The chance that a proton of known energy passes a barrier is a property of a beam experiment; temperature is read from a thermometer. The two meet in the energy distribution of thermally transmitted protons, which is proportional to $T(E)\,e^{-E/k_BT_a}$, with $T$ the transmission probability and $T_a$ the temperature. At its maximum, the rise of $T$ balances the Boltzmann fall:

$$\frac{d\ln T}{dE}=\frac{1}{k_BT_a}.$$

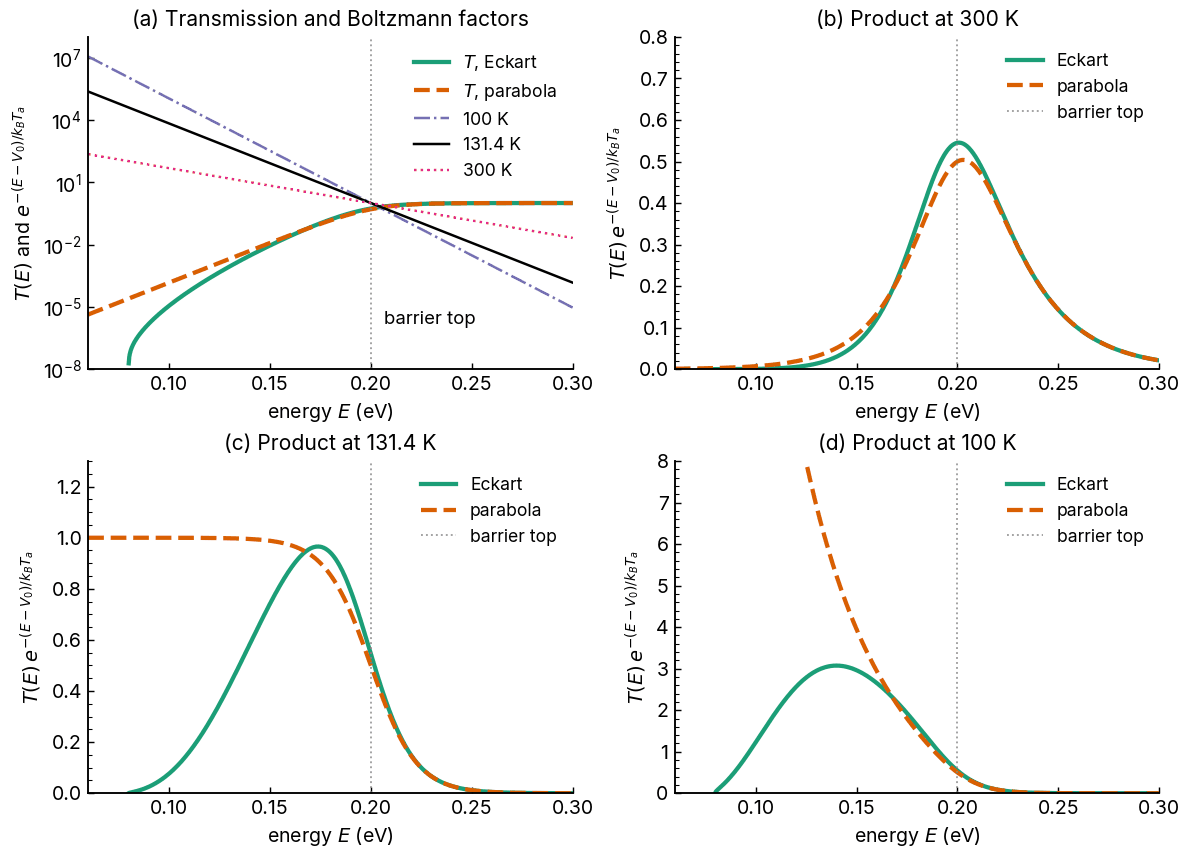

**Figure 1.** Exact transmission of a proton through two model barriers with illustrative parameters: an asymmetric Eckart barrier (height $V_0=0.20$ eV, right-hand plateau 0.08 eV) and the inverted parabola with the same height and curvature at the top. (a) Transmission and Boltzmann factors, logarithmic scale. (b–d) Their products at three temperatures; vertical scales differ.

In (a), the parabola's transmission climbs about three decades between 0.06 and 0.14 eV, a logarithmic slope of $3\ln 10/0.08\approx86$ eV$^{-1}$. The balancing temperature is $1/(86\,k_B)\approx135$ K, which agrees within reading error with the 131.4 K of panel (c). Because this slope is constant well below the top, no single energy wins there, and the dashed product runs flat. The ideal parabola continues this plateau to $E=-\infty$, so its thermal flux diverges.

The Eckart transmission instead steepens towards its threshold at 0.08 eV, so cooling moves the balance to a lower energy. At 100 K the required slope is 116 eV$^{-1}$, or two decades per 0.04 eV. Carry the energy of the solid maximum in (d) back to (a): across a 0.04 eV window centred there, the solid transmission curve climbs by just this amount. The most probable crossing energy at a known temperature therefore gives the steepness of $T(E)$ at that energy, without a beam.